# Half-integer spin, the antisymmetrised square and the Kramers exception

**Student:** A Kramers doublet is excused from the first-order Jahn–Teller effect. Which premises does the excuse rest on?

**Lecturer:** These. The nuclei are clamped near a symmetric geometry $Q=0$, with no magnetic field. There an isolated electronic level spans a space $V$ of dimension $n$, carrying a unitary irreducible representation $\Gamma$ of the double group with matrices $D(g)$ and character $\chi$. Time reversal $T$ is antiunitary, maps $V$ to itself, commutes with every $D(g)$, and obeys $T^2=-1$, as it does for an odd number of electrons. The coordinates $Q_k$ are real and even under $T$. To first order the levels are the eigenvalues of $\sum_k Q_kW_k$, where $W_k$ is $\partial H/\partial Q_k$ restricted to $V$. Each $W_k$ is Hermitian and time-even, $TW_kT^{-1}=W_k$.

**Student:** For orbital degeneracy without spin I would use the symmetrised square. Why change it?

**Lecturer:** Because of the sign of $T^2$. In an orthonormal basis write $T=UK$, with $K$ complex conjugation and $U$ unitary. Then $T^2=UU^*=-1$. For a Hermitian, time-even $X$ we have $X^T=X^*$ and $UX^*U^\dagger=X$, hence $X^*=U^\dagger XU$. Set $A=U^\dagger X$. Then

$$A^T=X^TU^*=X^*U^*=U^\dagger X\,UU^*=-U^\dagger X=-A .$$

With $T^2=+1$ the last sign would be plus, which gives your symmetrised square.

**Student:** That shows $A$ is antisymmetric. Does every antisymmetric matrix occur?

**Lecturer:** Yes, in the complex span. Take any antisymmetric $A$ and put $X=UA$. Transposing $UU^*=-1$ and using unitarity gives $U^T=-U$, so

$$TX^\dagger T^{-1}=UX^TU^\dagger=U(A^TU^T)U^\dagger=UA=X .$$

Split $X=X_1+iX_2$ with both parts Hermitian. Since $T$ is antiunitary, $TX^\dagger T^{-1}=TX_1T^{-1}+i\,TX_2T^{-1}$. Equating Hermitian parts shows that $X_1$ and $X_2$ are both time-even. The span therefore has dimension $n(n-1)/2$.

**Student:** Dimension is not symmetry. How does $A$ transform?

**Lecturer:** A group element sends $X$ to $DXD^\dagger$. Because $D$ commutes with $T$, $DU=UD^*$, and so $U^\dagger D=D^*U^\dagger$. Therefore

$$A\;\to\;U^\dagger DXD^\dagger=D^*A\,(D^*)^T .$$

Diagonalise $D^*=PmP^\dagger$ with $P$ unitary and $m$ diagonal, and write $A=PaP^T$. Then $a_{ij}\to m_im_ja_{ij}$. The independent entries have $i<j$, so the trace is

$$\sum_{i<j}m_im_j=\tfrac12\Big[\Big(\sum_i m_i\Big)^2-\sum_i m_i^2\Big].$$

The relation $D^*=U^\dagger DU$ makes $\chi$ real, and the operators span $\{\Gamma^2\}$ with character

$$\boxed{\chi_{\{\Gamma^2\}}(g)=\tfrac12\left[\chi(g)^2-\chi(g^2)\right]}$$

**Student:** Now the doublet.

**Lecturer:** For $n=2$ the dimension is one. The identity is Hermitian and time-even, so it fills the space, and it is invariant: $\{\Gamma^2\}=A_1$. Thus $W_k=c_k\mathbf 1$, which cannot split the doublet.

**Student:** It could still push both states along a symmetry-breaking mode.

**Lecturer:** Symmetry forbids that too. Invariance of $H$ under a joint rotation of electrons and nuclei gives

$$D(g)W_kD(g)^\dagger=\sum_l R_{lk}(g)W_l ,$$

where $R$ is the irreducible representation $\Lambda$ of the mode. For the doublet this reads $c_k=\sum_lR_{lk}(g)c_l$. Averaging over the group gives $c_k=0$ unless $\Lambda=A_1$, because the average of a non-trivial irreducible representation vanishes. The doublet has no linear force along a symmetry-breaking mode.

**Student:** And a quartet?

**Lecturer:** By Schur's lemma the $W_k$ either vanish or form a copy of $\Lambda$, so a coupling needs $\Lambda$ in $\{\Gamma^2\}$. For $\Lambda\ne A_1$ the same average gives $\mathrm{tr}\,W_k=0$. A non-zero traceless Hermitian matrix has eigenvalues of both signs, so the level splits. If the lowest branch along $Q>0$ is $-FQ$ with $F>0$, and the elastic energy is $\tfrac12KQ^2$ with $K>0$, the minimum lies at $Q=F/K$, lower by $\tfrac12F^2/K$.

**Student:** Show me which modes qualify.

**Lecturer:** $G_{3/2}$ and $I_{5/2}$ are the spin spaces $j=3/2$ and $j=5/2$ restricted to the point group. A rotation by $\theta$ has $\chi_j(\theta)=\sum_{m=-j}^{j}\cos m\theta$, and $g^2$ has angle $2\theta$. Keep that angle without reducing it by $2\pi$: a rotation by $2\pi$ is $-1$ here. In the icosahedral group $I$:

| | $E$ | $C_5$ | $C_5^2$ | $C_3$ | $C_2$ |
|---|---|---|---|---|---|
| $\theta$ | $0$ | $2\pi/5$ | $4\pi/5$ | $2\pi/3$ | $\pi$ |
| $\chi_{3/2}(g)$ | 4 | 1 | −1 | −1 | 0 |
| $\chi_{3/2}(g^2)$ | 4 | −1 | −1 | 1 | −4 |
| $\{G_{3/2}^2\}$ | 6 | 1 | 1 | 0 | 2 |
| $\chi_{5/2}(g)$ | 6 | −1 | 1 | 0 | 0 |
| $\chi_{5/2}(g^2)$ | 6 | 1 | 1 | 0 | −6 |
| $\{I_{5/2}^2\}$ | $6\cdot5/2$ | 0 | 0 | 0 | 3 |
| $A$ | 1 | 1 | 1 | 1 | 1 |
| $G$ | 4 | −1 | −1 | 1 | 0 |
| $H$ | 5 | 0 | 0 | −1 | 1 |

Adding rows gives

$$\{G_{3/2}^2\}=A+H,\qquad \{I_{5/2}^2\}=A+G+H+H .$$

In the octahedral group $O$, with classes $E,\,8C_3,\,3C_2,\,6C_4,\,6C_2'$, the quartet gives $(6,0,2,0,2)$. This is the sum of $A_1=(1,1,1,1,1)$, $E=(2,-1,2,0,0)$ and $T_2=(3,0,-1,-1,1)$, so there $\{G_{3/2}^2\}=A_1+E+T_2$.

**Student:** Apply it to a model cage molecule in a $^2T_{1u}$ term, which has six states.

**Lecturer:** Take the cage as a truncated icosahedron of symmetry $I_h$. The orbital triplet transforms under rotations as $l=1$, so coupling it to spin $1/2$ gives a doublet $j=1/2$ and a quartet $j=3/2$. Inversion multiplies all six states by the same sign and leaves operators unchanged, so the active modes are gerade. The doublet admits $A_g$, the quartet $A_g+H_g$.

**Student:** Does the cage possess an $H_g$ mode?

**Lecturer:** Count. Let $N$ be the number of atoms; $I_h$ has twice as many elements. Each atom is fixed by the identity and one reflection. The displacement character is three times $N$ for the identity, the number of fixed atoms for a reflection and zero otherwise. Summed over all reflections it gives $N$, since each atom is counted once. The $H_g$ character is 5 for the identity and 1 for a reflection, so $H_g$ occurs $\tfrac12(5\cdot3+1)=8$ times. Translations ($T_{1u}$) and rotations ($T_{1g}$) remove none of them.

**Student:** Then let me see the two levels respond differently.

**Lecturer:** Use a model with $l$ and $S$ in units of $\hbar$:

$$H=\lambda\,\mathbf l\cdot\mathbf S+w\,(3l_z^2-2),\qquad \Delta=\tfrac32\lambda .$$

The second term is an $H_g$ distortion held fixed, with $w$ proportional to $Q$. At $w=0$ the doublet lies at $-2\Delta/3$ and the quartet at $\Delta/3$. The states $m_j=\pm3/2$ have $l_z=\pm1$ and energy $E_a=\Delta/3+w$. For $m_j=1/2$, in the basis $|0,\uparrow\rangle,|1,\downarrow\rangle$, the matrix is

$$\begin{pmatrix}-2w&\lambda/\sqrt2\\ \lambda/\sqrt2&-\lambda/2+w\end{pmatrix},$$

with eigenvalues

$$E_{b,c}=\tfrac12\left[-\tfrac{\Delta}{3}-w\pm\sqrt{\Delta^2-2\Delta w+9w^2}\right].$$

Time reversal supplies the same pair for $m_j=-1/2$. Expanding for $|w|\ll\Delta$, the quartet splits by $E_a-E_b=2w+O(w^2)$, while the doublet energy is $E_c=-2\Delta/3-2w^2/\Delta+O(w^3)$. Its linear term is zero, as the selection rule demands.

**Student:** And in numbers?

**Lecturer:** Assume a spin-orbit splitting $\Delta=$ 2 meV and a distortion energy $w=$ 0.1 meV; both are model parameters. The quartet separates into two doublets at 0.577 meV and 0.767 meV, a splitting of 0.190 meV against the first-order value of 0.200 meV. The $j=1/2$ doublet stays doubly degenerate and shifts by −0.0105 meV, an effect of its mixing with the quartet that begins at second order in $w$.

How do the two levels respond as the distortion energy $w$ passes through zero? The plot shows $E_a$, $E_b$ and $E_c$ against $w$, with the spin-orbit splitting held at $\Delta=$ 2 meV. The two quartet branches cross at $w=0$ with opposite slopes, whereas the doublet's curve is flat there and bends downwards on both sides.

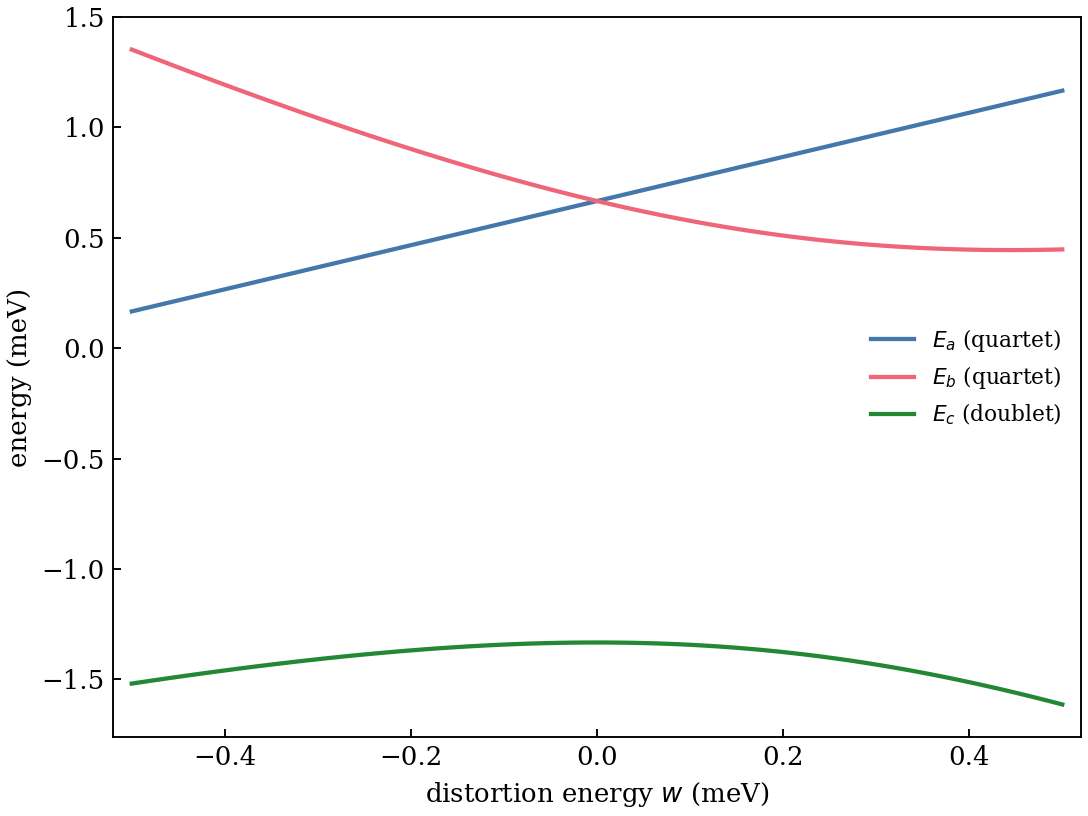

